# Acceptance ratio and time step of null-event Monte Carlo for growth

## 1. Premises and conventions

- The film is in a fixed configuration until an event is executed. An event is a deposition or a hop.
- The configuration has a list of $N$ events, each possible event entered once. Event $i$ has a rate $r_i\ge 0$, constant in time while the configuration lasts. Rates are probabilities per unit time.
- The events fire independently, so the configuration is left at the total rate
$$R=\sum_{i=1}^{N} r_i>0 .$$
- $r_{\max}$ is a number with $r_{\max}\ge r_i$ for every $i$. It may be the largest rate or any upper bound.
- One **attempt**: draw $i$ uniformly from the list, draw $u$ uniformly from $[0,1]$, and execute event $i$ if $u<r_i/r_{\max}$. Otherwise the configuration stays as it is: a null event.
- Each attempt, null or not, advances the clock by an increment. Increments are independent of each other and of the draws of $i$ and $u$, and share one mean $\tau$, which is to be found.

**Claim.** The acceptance ratio is $p=R/(Nr_{\max})$, the mean number of attempts per executed event is $1/p$, and the correct mean waiting time requires $\tau=1/(Nr_{\max})$.

## 2. Acceptance ratio

Event $i$ is drawn with probability $1/N$ and then accepted with probability $r_i/r_{\max}$, so one attempt executes it with probability

$$p_i=\frac{1}{N}\,\frac{r_i}{r_{\max}} .$$

Different events exclude each other within one attempt. Their probabilities add:

$$p=\sum_i p_i=\frac{R}{N r_{\max}} .$$

Since $R\le Nr_{\max}$, $p\le 1$. The ratio $p$ is the mean listed rate $R/N$ divided by the bound $r_{\max}$.

Given that an attempt is accepted, the executed event is $i$ with probability

$$\frac{p_i}{p}=\frac{r_i}{R}.$$

This is the branching probability of independently firing events. The bound and the list length cancel.

## 3. Attempts per executed event

Null events leave the list unchanged, so successive attempts have the same $p$. With $q=1-p$, the first acceptance falls on attempt $n$ with probability

$$P(n)=p\,q^{\,n-1},\qquad n=1,2,\dots$$

Because $R>0$, $q<1$. Differentiating $\sum_{n\ge0}q^n=1/(1-q)$ gives $\sum_{n\ge1}nq^{n-1}=1/(1-q)^2$. Therefore

$$\langle n\rangle=\frac{p}{(1-q)^2}=\frac1p=\frac{N r_{\max}}{R}.$$

## 4. Mean time per attempt

**Physical side.** Let $S(t)$ be the probability that the configuration has survived for a time $t$. Then $dS/dt=-RS$ and $S(0)=1$, so $S=e^{-Rt}$. The mean waiting time is

$$\langle t\rangle=\int_0^\infty S\,dt=\frac1R .$$

**Algorithm side.** If $n$ attempts were needed, the clock has advanced by $n$ increments of mean $\tau$. They are independent of the draws, so the conditional mean is $n\tau$. Averaging over $n$,

$$\langle t\rangle=\tau\langle n\rangle=\tau\,\frac{N r_{\max}}{R}.$$

Equating the two sides:

$$\boxed{\;\tau=\frac{1}{N r_{\max}}\;}$$

$R$ has cancelled, so the clock needs the list length and the bound, but not the sum of the rates.

If the clock used another product $\Lambda'$ in place of $Nr_{\max}$, the mean waiting time would be $Nr_{\max}/(\Lambda' R)$. Hence $N$ and $r_{\max}$ in the increment must be those used in the draws. After an executed event changes the list, the draws and the increment must again use the same $N$ and $r_{\max}$, with $r_{\max}$ bounding every rate in the new list.

## 5. Distribution of the waiting time

The mean fixes $\tau$, not the distribution of the increments. Two choices follow.

**Exponential increments.** Put $\Lambda=Nr_{\max}$ and draw each increment from the density $\Lambda e^{-\Lambda t}$. The sum of $n$ such increments has the density

$$g_n(t)=\frac{\Lambda^n t^{n-1}}{(n-1)!}\,e^{-\Lambda t}.$$

Weighting with $P(n)$ and summing the exponential series,

$$\sum_{n\ge1}p\,q^{n-1}g_n(t)=p\Lambda e^{-\Lambda t}\sum_{n\ge1}\frac{(q\Lambda t)^{n-1}}{(n-1)!}
=p\Lambda e^{-p\Lambda t}=R\,e^{-Rt},$$

because $1-q=p$ and $p\Lambda=R$. This is the density $-dS/dt$ of the physical waiting time.

The identity of the accepted event is independent of $n$ and of the increments. The joint density for "event $i$ at time $t$" is thus

$$\frac{r_i}{R}\,R e^{-Rt}=r_i e^{-Rt},$$

which is survival to $t$ followed by the firing of $i$. The algorithm therefore reproduces both the order and the timing of events in the stated process. After each execution the argument restarts with the new list.

**Fixed increments.** Let every attempt add the same $\tau=1/\Lambda$. The second derivative of the geometric series gives

$$\langle n(n-1)\rangle=\frac{2q}{p^2},\qquad
\operatorname{var}n=\frac{2q}{p^2}+\frac1p-\frac1{p^2}=\frac{q}{p^2}.$$

With $\tau=p/R$ the variance of the waiting time is

$$\tau^2\operatorname{var}n=\frac{1-p}{R^2}.$$

The mean is still $1/R$, but the variance is smaller than the physical $1/R^2$ by the factor $1-p$.

## 6. Merging deposition events

Suppose $m$ listed events share the rate $f$, as for deposition on $m$ columns under a uniform flux. Replace them by one entry of rate $mf$, and on acceptance choose one of the $m$ uniformly. The acceptance probability must not exceed one, so this requires $mf\le r_{\max}$.

The new list has $N'=N-m+1$ entries. One attempt executes a particular one of the merged events with probability

$$\frac1{N'}\,\frac{mf}{r_{\max}}\,\frac1m=\frac{f}{N' r_{\max}} .$$

Multiplied by the attempt rate $N'r_{\max}$, this returns $f$. The physical rates and $R$ are unchanged, while

$$p'=\frac{R}{N' r_{\max}}=\frac{N}{N'}\,p,\qquad \tau'=\frac{1}{N' r_{\max}}=\frac{N}{N'}\,\tau .$$

Fewer attempts, each worth more time, give the same mean waiting time: $\tau'/p'=\tau/p=1/R$.

## 7. Illustration: Fe contact film on Fe(001)

Take a model of an Fe contact film during submonolayer deposition on Fe(001) at 300 K. The surface is a square lattice of $M=$ 10000 columns. The flux is $F=$ 0.01 atoms per column per second.

**Snapshot.** There are 20 isolated adatoms and 40 dimers, a coverage of 0.01 monolayers. They lie far enough apart that every neighbouring site outside a dimer is vacant. Substrate atoms do not move in the model.

**Rates.** An adatom hops to a given vacant neighbour site at a rate set by its lateral bonds before the hop:

$$h_0=\nu e^{-E_d/k_BT},\qquad h_1=\nu e^{-(E_d+E_b)/k_BT}$$

for zero and one bond. The assumed parameters are $\nu=$ 10¹³ s⁻¹, $E_d=$ 0.45 eV and $E_b=$ 0.3 eV. They give $h_0=$ 2.76 × 10⁵ s⁻¹ and $h_1=$ 2.52 s⁻¹.

**List.**

- Deposition: 10000 events of rate $F$.
- Hops of isolated adatoms, 4 each: 80 events of rate $h_0$.
- Hops of dimer atoms, 3 per atom and 6 per dimer: 240 events of rate $h_1$.

The largest rate is $h_0$, so $r_{\max}=h_0$. The list length is $N=$ 10320, and

$$R=MF+4n_1h_0+6n_dh_1,$$

with $n_1$ isolated adatoms and $n_d$ dimers. The value is $R=$ 2.21 × 10⁷ s⁻¹.

**Separate deposition entries.**

- Acceptance ratio: $p=$ 0.00775.
- Mean attempts per executed event: $1/p=$ 129.
- Mean time per attempt: $\tau=$ 0.352 ns.

**Merged deposition entry.** The total deposition rate $MF=$ 100 s⁻¹ lies below $h_0$, so merging is allowed. The list shrinks to $N'=$ 321 entries.

- Acceptance ratio: $p'=$ 0.249.
- Mean attempts per executed event: $1/p'=$ 4.01.
- Mean time per attempt: $\tau'=$ 11.3 ns.

Both lists give the mean waiting time $1/R=$ 45.3 ns. Merging reduces the mean number of attempts by the factor $N/N'=$ 32.1. These values belong to the model with its assumed barriers and to this snapshot; the next executed event may change the list, and with it $p$ and $\tau$.

The plot below shows the mean number of attempts per executed event for both lists as the number $n_1$ of isolated adatoms varies, with 40 dimers, 10000 columns, $F=$ 0.01 s⁻¹, the temperature of 300 K and the assumed hop parameters held fixed. Both curves fall as adatoms are added, because a larger share of the list then has the rate $r_{\max}$. The merged list needs fewer attempts throughout, but its advantage, the factor $N/N'$, shrinks as hops fill more of the list.

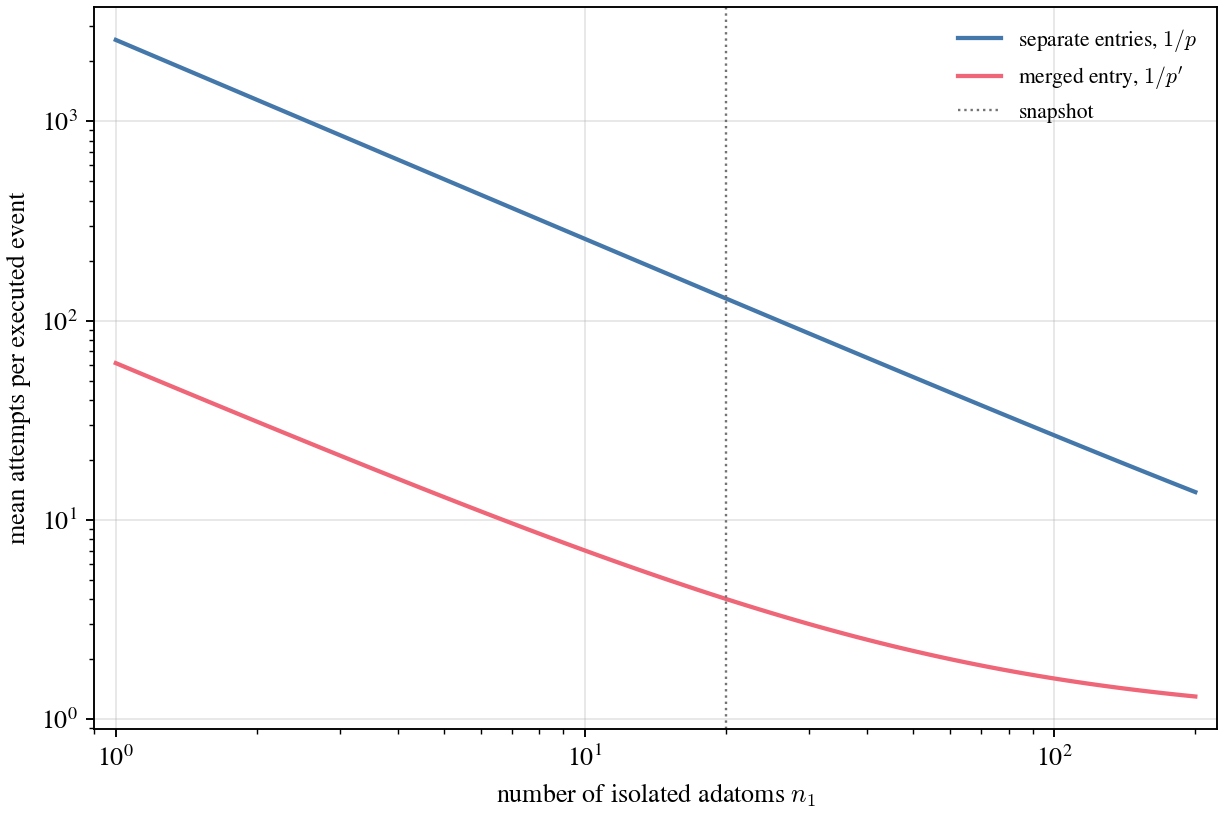

